Appendix A. The quarter-bias limit on void swelling in a one-site model

A.1 Statement and premises

In steady rate theory without recombination or thermal emission, a crystal containing voids and sinks with an interstitial bias B swells by BQ/(1 + Q)² per surviving displacement, to first order in B. Here Q is the ratio of the strength of the biased sinks to that of the voids. The maximum of this expression is B/4, reached at Q = 1. The result and its extension to finite B follow from five premises.

(i) The solid remains crystalline. Vacancies (index v) and self-interstitials (index i) are created in pairs, uniformly in space and at a constant rate. A surviving displacement is a pair that escapes recombination within its own collision cascade. G is the number of such pairs per atom and unit time, and φ = Gt is the surviving dose after a time t.

(ii) Both species are mobile. They move as single, independent defects and neither recombine nor cluster.

(iii) Sinks absorb defects and do not emit them. The voids are present from the start, and their number is fixed.

(iv) Each kind of sink absorbs a species at a rate proportional to the mean concentration of that species. The rate constants are held fixed until Section A.6.

(v) A void gains one atomic volume for each vacancy it absorbs and loses one for each interstitial. An interstitial absorbed at a dislocation adds one lattice site to the crystal, and a vacancy absorbed there removes one.

The swelling S is the void volume per unit volume of solid matter. By (v) it equals the number of vacant sites held in voids per atom. The swelling per surviving displacement is s = dS/dφ, taken in the steady state.

A.2 One site with two exits

Represent the crystal between the sinks by a single site M that can hold any number of defects. Each new defect starts on M and leaves it through one of two exits, the void or the dislocation. The four rate constants are:

   species | to the void | to the dislocation
   vacancy | Γ_v | QΓ_v
   interstitial | Γ_i | (1 + B)QΓ_i

Any four positive rates can be written in this form, which therefore defines Q and B. The quantity Q is the ratio of the dislocation rate to the void rate for vacancies, and 1 + B is the factor by which this ratio is multiplied for interstitials. We take B > 0.

The lifetimes of the two species on M are given by the sums of their exit rates:

   1/τ_v = (1 + Q)Γ_v,   1/τ_i = [1 + (1 + B)Q]Γ_i.   (A1)

A defect of species a (v or i) placed on M at time zero is still there at time t with probability exp(−t/τ_a). The integral of Γ_a exp(−t/τ_a) over all times is the probability p_a = Γ_aτ_a that it ends in the void:

   p_v = 1/(1 + Q),   p_i = 1/[1 + (1 + B)Q].   (A2)

Let c_a be the number of defects of species a on M per atom of the crystal. The balance equations are

   dc_a/dt = G − c_a/τ_a,   dS/dt = Γ_v c_v − Γ_i c_i.   (A3)

With M empty and S = S₀ at t = 0, the first equation gives

   c_a = Gτ_a[1 − exp(−t/τ_a)].   (A4)

Inserting this in the second equation and integrating,

   S − S₀ = G{(p_v − p_i)t − p_vτ_v[1 − exp(−t/τ_v)] + p_iτ_i[1 − exp(−t/τ_i)]}.   (A5)

At times long compared with both lifetimes the populations tend to the steady values Gτ_a, and the swelling tends to the straight line S − S₀ = Gs(t − t₀). Its slope per unit dose is

   s = p_v − p_i = BQ/{(1 + Q)[1 + (1 + B)Q]},   (A6)

and its time offset is t₀ = (p_vτ_v − p_iτ_i)/s.

The rates Γ_v and Γ_i have dropped out of (A6). A faster species has a proportionally smaller steady population, so its flow out of M is still G. The mobilities set the populations and the offset, while the steady swelling is set by the way each flow divides between the exits.

The volume gained by the voids is matched by growth of the lattice. Let X be the net number of interstitials per atom absorbed by the dislocation, so that

   dX/dt = (1 + B)QΓ_i c_i − QΓ_v c_v.

Subtracting this from dS/dt and using (A1) and (A3) gives d(S − X)/dt = d(c_i − c_v)/dt. In the steady state the right side vanishes. Each vacant site added to the voids is then accompanied by one new lattice site at the dislocation, and the outer volume of the crystal grows by the volume that the voids gain.

Both exits are needed. As Q → 0 the two species both end in the void, where they cancel, and s falls to zero as BQ. As Q → ∞ neither species reaches the void, and s falls to zero as B/[(1 + B)Q]. At B = 0 the two species divide alike and s vanishes for every Q. One site, two species and two unlike exits thus form the smallest scheme of this kind that swells steadily.

A.3 The maximum

The term of (A6) that is of first order in B is

   s_lin = BQ/(1 + Q)².   (A7)

Its ratio to the full expression is

   s_lin/s = 1 + BQ/(1 + Q).   (A8)

Hence s_lin exceeds s by a fraction that lies between 0 and B, whatever the value of Q. Since (1 + Q)² − 4Q = (1 − Q)²,

   B/4 − s_lin = (B/4)[(1 − Q)/(1 + Q)]².   (A9)

The right side is non-negative and vanishes at Q = 1. Equations (A8) and (A9) together give the quarter-bias limit,

   s < s_lin ≤ B/4,   (A10)

with s_lin = B/4 when the two exits are equally strong.

The maximum at finite bias follows by completing a square in the same way. Put w = √(1 + B). Then (1 + Q)(1 + w²Q) − (1 + w)²Q = (1 − wQ)², and therefore

   B/(1 + w)² − s = B(1 − wQ)²/[(1 + w)²(1 + Q)(1 + w²Q)].   (A11)

The position and height of the maximum are

   Q_m = 1/√(1 + B),   s_m = B/[1 + √(1 + B)]² = (w − 1)/(w + 1).   (A12)

For small bias Q_m = 1 − B/2 + O(B²) and s_m = B/4 − B²/8 + O(B³). The value B/4 is thus an upper bound at every positive B, and the ratio of s_m to B/4 tends to 1 as B → 0. At the maximum p_v = w/(1 + w) and p_i = 1/(1 + w). These add up to 1: the void takes the same share of the vacancies as the dislocation takes of the interstitials.

The factor 1/4 has a probabilistic meaning. Define the logarithmic bias β = ln(1 + B) and the function p(b) = 1/[1 + Q exp(b)], for which p(0) = p_v and p(β) = p_i. Differentiation gives dp/db = −p(1 − p), so that

   s = ∫ p(1 − p) db,   taken from b = 0 to b = β.   (A13)

The integrand is the variance of a choice between two outcomes with probabilities p and 1 − p. It is largest for an even choice, where it equals 1/4. The bias therefore shifts the most defects when a defect is equally likely to take either exit, and (A13) gives s ≤ β/4 < B/4.

The shape of the peak is simplest in the variable x = ln(Q/Q_m). Substituting Q = exp(x − β/2) in (A6) gives

   s = sinh(β/2)/[cosh x + cosh(β/2)],   s_m = tanh(β/4).   (A14)

The curve is even in x, so multiplying Q_m by any factor lowers the swelling as much as dividing it by that factor. Half the maximum is reached at

   cosh x = 2 + cosh(β/2).   (A15)

As B → 0 these two points tend to Q = 3 − 2√2 and Q = 3 + 2√2.

A.4 Comparison with the general rate theory

Rate theory describes a uniform medium with any number of classes of sink. Species a has a diffusion coefficient D_a. A class of sink strength k², which has the dimension of an inverse area, removes that species at the rate k²D_a c_a per atom. Let the voids have the strength k₀² for both species. Let each further class j have the strength k_j² for vacancies and (1 + B_j)k_j² for interstitials, with B_j ≥ 0 and at least one B_j positive. Under premises (i) to (v),

   dc_v/dt = G − D_v c_v(k₀² + Σ k_j²),
   dc_i/dt = G − D_i c_i[k₀² + Σ (1 + B_j)k_j²],
   dS/dt = k₀²(D_v c_v − D_i c_i),   (A16)

where the sums run over the further classes. Setting the first two derivatives to zero and inserting the concentrations in the third equation gives

   s = k₀²/(k₀² + Σ k_j²) − k₀²/[k₀² + Σ (1 + B_j)k_j²].   (A17)

Equations (A16) turn into (A3), and (A17) turns into (A6), under the identifications

   Γ_a = D_a k₀²,   Q = Σ k_j²/k₀²,   B = Σ B_j k_j²/Σ k_j².   (A18)

The one-site model therefore reproduces the general theory, including its transient, with no further approximation. All sinks other than the voids merge into a single exit, whose bias is the mean of their biases weighted by their strengths. Equations (A7) to (A15) hold for this mean bias. Since a weighted mean cannot exceed the largest of its terms, no mixture of sinks gives a steady swelling per surviving displacement above one quarter of the largest B_j.

Three consequences follow from the same equations.

First, unbiased sinks lower the maximum. Take dislocations of bias B_d and strength Q_d k₀², together with unbiased sinks of strength Uk₀². Equation (A17) becomes

   s = B_d Q_d/{(1 + U + Q_d)[1 + U + (1 + B_d)Q_d]}.   (A19)

This is 1/(1 + U) times expression (A6) evaluated at Q = Q_d/(1 + U) and B = B_d. At fixed U the peak moves to Q_d = (1 + U)/√(1 + B_d), and its height is divided by 1 + U. The voids and the unbiased sinks share the surplus of vacancies in proportion to their strengths, so unbiased sinks as strong as the voids halve the maximum.

Second, the bias that matters is the bias relative to the voids. If the voids absorb interstitials with the strength (1 + B₀)k₀², the probability p_i becomes (1 + B₀)/[1 + B₀ + (1 + B)Q]. Equation (A6) then holds with 1 + B replaced by (1 + B)/(1 + B₀). The voids grow for B > B₀ and shrink for B < B₀.

Third, the bound survives if premise (ii) is relaxed to admit recombination on M. Subtract a term κc_v c_i, with κ > 0, from both population equations in (A3). In the steady state the flows to the sinks are again equal, c_v/τ_v = c_i/τ_i = G′, and they satisfy G′ + κτ_vτ_i G′² = G. The positive root is

   G′ = 2G/[1 + √(1 + 4κτ_vτ_i G)] < G.   (A20)

Each flow divides between the exits as before, so dS/dt = G′(p_v − p_i). Recombination multiplies (A6) by G′/G and leaves the swelling per surviving displacement below B/4. In the remaining sections κ = 0.

A.5 Numbers for a model of implanted germanium

Consider a germanium layer implanted at T = 600 K. This temperature is assumed to lie above the amorphisation temperature for the beam used, so that premise (i) holds. Voids and dislocations are the two sinks of the model. The one material datum is the bulk modulus of germanium, K = 75.8 GPa (compiled value, Toher 2017), which is assumed to apply unchanged at T. The other parameters are assumed, and the results are those of the model.

To fix the bias, let the jump into the dislocation pass over a saddle point in material with a hydrostatic dilatation e, and hence under the pressure −Ke. The site M and the entrance to the void are unstrained. Let V_a be the relaxation volume of species a at the saddle point, counted positive when the defect expands the crystal. To first order in e the barrier changes by −KeV_a, which multiplies an Arrhenius rate by exp(KeV_a/k_BT), with k_B the Boltzmann constant. If the ratio of the two exit rates is the same for both species at e = 0, then

   β = ln(1 + B) = Ke(V_i − V_v)/(k_BT).   (A21)

By (A14), the maximum swelling per surviving displacement is the hyperbolic tangent of the difference between the two barrier shifts divided by 4k_BT.

Assume e = 0.0005 and V_i − V_v = 0.02 nm³. The barrier shifts then differ by 4.73 meV, against k_BT = 51.7 meV, which gives β = 0.0915 and B = 0.0958. The quarter-bias limit is B/4 = 2.40 %. The maximum (A12) is s_m = 2.29 % and lies at Q_m = 0.955. The limit exceeds this maximum by a relative amount of 4.7 %. By (A15), s stays above half its maximum for Q between 0.164 and 5.57.

Table A1. The one-site model, (A2) and (A6), compared with the first-order statement (A7), for B = 0.0958.

   Q | p_v | p_i | s (%) | s_lin (%) | s_lin/s
   1/10 | 0.9091 | 0.9012 | 0.785 | 0.792 | 1.009
   1/3 | 0.7500 | 0.7325 | 1.75 | 1.80 | 1.024
   1 | 0.5000 | 0.4771 | 2.29 | 2.40 | 1.048
   3 | 0.2500 | 0.2332 | 1.68 | 1.80 | 1.072
   10 | 0.0909 | 0.0836 | 0.728 | 0.792 | 1.087

The first-order values are unchanged when Q is replaced by 1/Q. The last column rises with Q and stays below 1 + B, as (A8) requires.

The plot below shows the swelling per surviving displacement, divided by B/4, against Q: the first-order form (A7), and the full result (A6) for the model value B = 0.0958 and for the larger biases B = 1 and B = 3. Only the first-order curve reaches the quarter-bias limit, at Q = 1, while the model curve peaks just below it, at 0.955 of the limit. As B grows the peak falls further below the limit and moves to Q_m = 1/√(1 + B), but it stays symmetric on the logarithmic axis, in agreement with (A14).

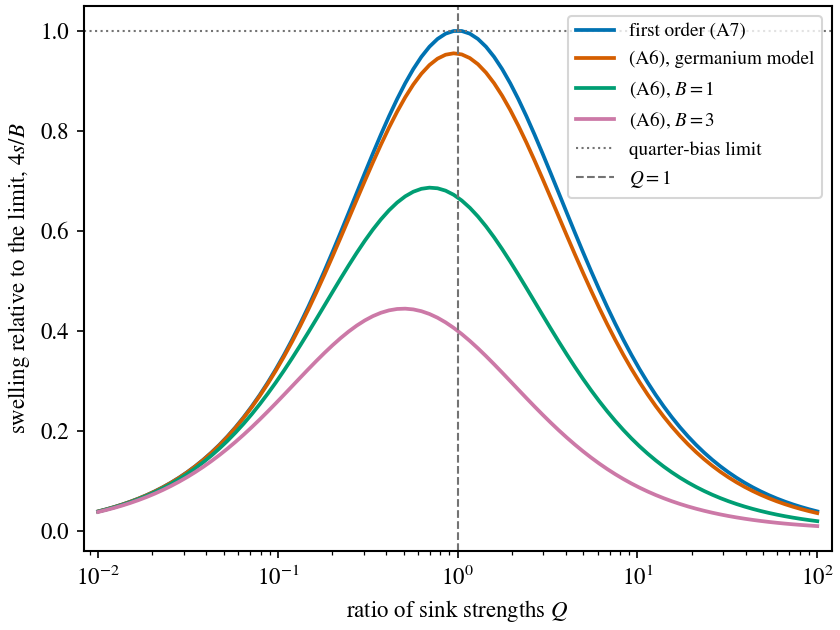

To convert ion fluence to dose, let each ion produce ν displacements per unit depth, uniformly through the layer, and let a fraction η of them survive. For an ion flux j, a fluence Φ = jt and an atom density n,

   G = ηνj/n,   φ = ηνΦ/n.   (A22)

Assume ν = 10 nm⁻¹, η = 0.02 and n = 4 × 10²² cm⁻³. A flux j = 10¹³ cm⁻² s⁻¹ then gives G = 5.00 × 10⁻⁴ s⁻¹.

Treat the voids as independent absorbing spheres of radius R, with N of them per unit volume of solid. The steady diffusion field at a distance r from the centre of one sphere is c_a(1 − R/r). It carries 4πRD_a n c_a defects into the sphere per unit time, so that

   k₀² = 4πNR,   S = (4π/3)NR³.   (A23)

Assume N = 2 × 10¹⁶ cm⁻³, an initial radius R₀ = 2 nm, and a dislocation sink strength for vacancies k_d² = 10¹¹ cm⁻². The initial state then has S₀ = 0.0670 %, Q = k_d²/k₀² = 1.99 and s = 2.01 %.

With the assumed diffusion coefficients D_v = 10⁻⁷ cm²/s and D_i = 10⁻⁶ cm²/s, the lifetimes are τ_v = 6.65 × 10⁻⁵ s and τ_i = 6.26 × 10⁻⁶ s. The steady populations are c_v = 3.33 × 10⁻⁸ and c_i = 3.13 × 10⁻⁹ per atom, and the offset is t₀ = 0.00101 s. The offset is positive because the interstitials reach their steady flow into the voids before the vacancies do.

A.6 Passage through the maximum during an implant

Growing voids become stronger sinks, so Q falls as the implant proceeds. Keep N, k_d² and B constant, and take the populations to have their steady values at each radius. Let R* = k_d²/(4πN) be the radius at which Q = 1, and let S* = (4π/3)NR*³ be the swelling at that radius. With u = R/R*, equations (A23) give Q = 1/u and S = S*u³. Equation (A6) becomes

   dS/dφ = 3S*u² du/dφ = Bu/[(u + 1)(u + 1 + B)].   (A24)

Separating the variables and integrating from u₀ = R₀/R* gives the dose needed to reach any radius:

   φ = (S*/B)[H(u) − H(u₀)],
   H(u) = (3/4)u⁴ + (2 + B)u³ + (3/2)(1 + B)u².   (A25)

For the model layer R* = 3.98 nm and S* = 0.528 %. The swelling per displacement peaks at u = √(1 + B), which corresponds to R = 4.17 nm.

Table A2. Growth of the voids according to (A22), (A24) and (A25). The last two columns give the instantaneous and the mean swelling per surviving displacement, each divided by B/4.

   R (nm) | Q | S (%) | φ | Φ (cm⁻²) | 4s/B | 4(S − S₀)/(Bφ)
   3 | 1.33 | 0.226 | 0.0741 | 1.48 × 10¹⁵ | 0.930 | 0.897
   4 | 0.995 | 0.536 | 0.211 | 4.22 × 10¹⁵ | 0.954 | 0.929
   6 | 0.663 | 1.81 | 0.775 | 1.55 × 10¹⁶ | 0.924 | 0.939
   8 | 0.497 | 4.29 | 1.94 | 3.88 × 10¹⁶ | 0.860 | 0.909

Between the initial state and the last row, Q falls by a factor of 4.0 and the void volume grows by a factor of 64. Over this whole interval s stays between four fifths of B/4 and B/4, because it has a single maximum and exceeds the lower value at both ends.

An implant to Φ = 10¹⁶ cm⁻² lasts 1000 s, more than 10⁵ times the offset t₀, and delivers φ = 0.500. Solving (A25) gives a final radius of 5.22 nm and an added swelling of 1.13 %. The bound φs_m is 1.14 %, and the quarter-bias limit φB/4 is 1.20 %.

These bounds do not depend on the growth law (A24). At fixed B the inequality s ≤ s_m holds at every Q, so it can be integrated over any succession of steady states, whatever the history of the sink strengths. An added swelling ΔS therefore requires a fluence

   Φ ≥ nΔS/(ηνs_m) > 4nΔS/(ηνB).   (A26)

For ΔS = 1 % in the model layer, the first bound is 8.74 × 10¹⁵ cm⁻² and the second, the quarter-bias limit, is 8.35 × 10¹⁵ cm⁻².